Dear colleague,

The lateral reach of interstitials injected into your film rests on the nitride cap reflecting all of them. If the cap absorbs a little, with recombination velocity $u$, the reach shrinks by the fraction $u/(2v)$ in a thin film, where $v$ belongs to the buried oxide interface. The cap must therefore be compared with the other interface, and a small $uh/D_I$ is not enough.

**Where the assumption enters**

Let $z$ run from the cap ($z=0$) to the buried oxide ($z=h$), and let $x>0$ run along the film, away from the injecting edge at $x=0$. Write $c=C_I-C_I^*$ for the excess over a uniform equilibrium concentration. I take a steady state, uniformity along the edge, constant diffusivity $D_I$ and no loss inside the film, so that $\nabla^2c=0$. Each face removes a flux equal to its recombination velocity times the local $c$.

A mode decaying along the film has the form

$$c\propto e^{-kx}\cos(kz-\varphi).$$

A perfectly reflecting cap requires $\partial c/\partial z=0$ at $z=0$. This sets $\varphi=0$ and puts the crest of the cosine at the cap. The condition at the oxide, $-D_I\,\partial c/\partial z=vc$, then gives

$$k\tan(kh)=\frac{v}{D_I}.$$

The lowest positive root $k_0$ gives the decay length $L_0=1/k_0$. For $vh/D_I\ll1$, $\tan(k_0h)\approx k_0h$ and $L_0\approx\sqrt{D_Ih/v}$.

**Letting the cap absorb**

The condition at the cap becomes $D_I\,\partial c/\partial z=uc$, so $\tan\varphi=u/(D_Ik)$. The crest moves into the film. At the oxide, $\tan(kh-\varphi)=v/(D_Ik)$. With $q=kh$, $a=uh/D_I$ and $b=vh/D_I$, the slowest mode obeys

$$q=\arctan\frac{b}{q}+\arctan\frac{a}{q}.$$

Now take $a$ small at fixed $b$, and write $q=q_0+\delta q$ with $q_0\tan q_0=b$. To first order,

$$\delta q\left(1+\frac{b}{q_0^2+b^2}\right)=\frac{a}{q_0}.$$

Substituting $b=q_0\tan q_0$ turns the fraction in the bracket into $\sin q_0\cos q_0/q_0$. Hence

$$\delta q=\frac{a}{q_0+\sin q_0\cos q_0}.$$

Since $L=h/q$, the relative change in length is $-\delta q/q_0$. With $a=(u/v)\,q_0\tan q_0$ this is

$$\frac{\delta L}{L_0}=-\frac{u}{v}\,\frac{\tan q_0}{q_0+\sin q_0\cos q_0}.$$

For small $b$, $q_0^2=b+O(b^2)$, and expanding the quotient gives

$$\frac{\delta L}{L_0}=-\frac{u}{v}\left[\frac12+\frac{b}{3}+O(b^2)\right].$$

**Why $v$ sets the scale**

Integrate $\nabla^2c=0$ across the thickness. When $a$ and $b$ are both small, $c$ is nearly uniform in $z$, and the balance is

$$D_Ih\,\frac{d^2c}{dx^2}=(u+v)\,c,\qquad L\approx\sqrt{\frac{D_Ih}{u+v}}.$$

Both faces see the same concentration, so their velocities add. Expanding the square root for $u\ll v$ returns the factor $1/2$. In this limit, decay lengths measured on films of several thicknesses determine $(u+v)/D_I$, but they cannot tell you which face is absorbing.

**Size in your film**

Take a model film of thickness 100 nm, with assumed values $D_I$ = 10⁻⁹ cm²/s, $v$ = 10⁻⁵ cm/s at the buried oxide and $u$ = 10⁻⁶ cm/s at the cap. Then $b$ = 0.100 and $a$ = 0.0100.

| Quantity | Value |
|---|---|
| $\sqrt{D_Ih/v}$, reflecting cap | 316 nm |
| $L_0$ from the tangent equation, reflecting cap | 321 nm |
| $L$ from the two-arctangent equation, absorbing cap | 306 nm |
| Shortening, $u/(2v)$ | 5 % |
| Shortening, first order in $u$ at this $b$ | 5.34 % |
| Shortening, from the two roots | 4.93 % |

The first-order formula slightly overstates the shortening here, because it omits the higher powers of $u$. The crest of the profile lies 9.34 nm below the cap. These figures belong to the model; the percentage for your film depends on its own ratio $u/v$.

If you can tolerate a fractional shortening $p\ll1$, the thin-film requirement on the cap is $u<2pv$. Making the buried interface less absorbing lengthens the reach, but it also tightens this requirement: the same cap then takes a larger share of the interstitials.

How much of the reach gained from a less absorbing buried interface survives a slightly absorbing cap? The plot shows the decay length against $v$ for a reflecting cap and for a cap with $u$ = 10⁻⁶ cm/s, with the thickness held at 100 nm and $D_I$ at 10⁻⁹ cm²/s. Towards small $v$ the length under the reflecting cap keeps growing while the other levels off, although $uh/D_I$ stays at 0.0100 throughout.

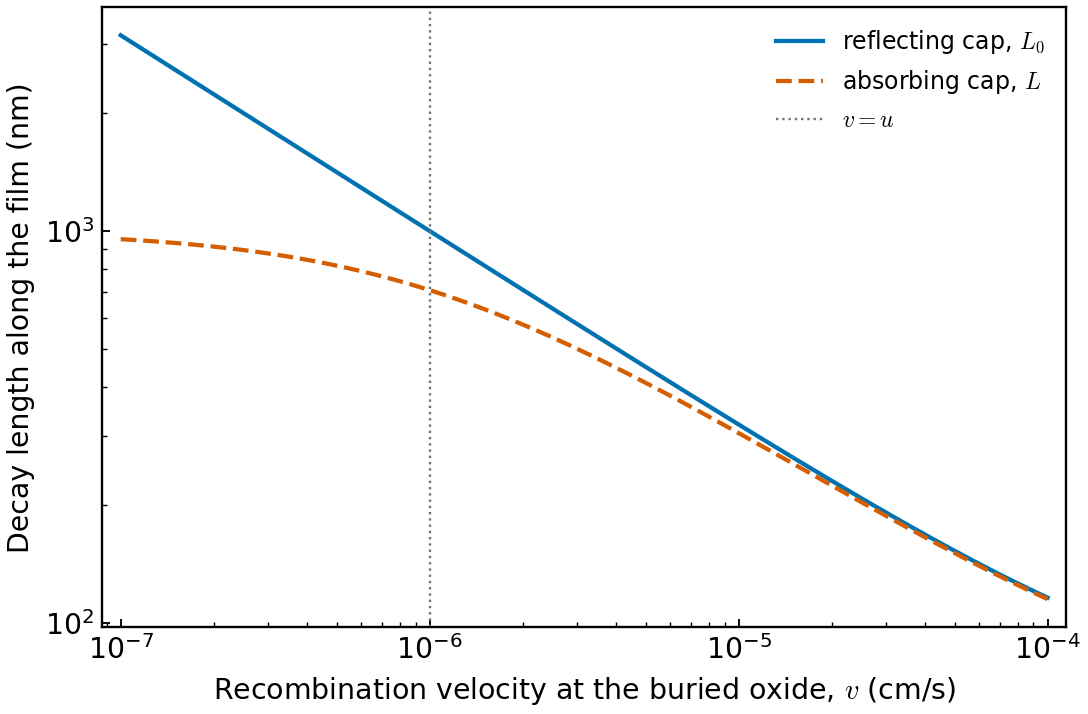

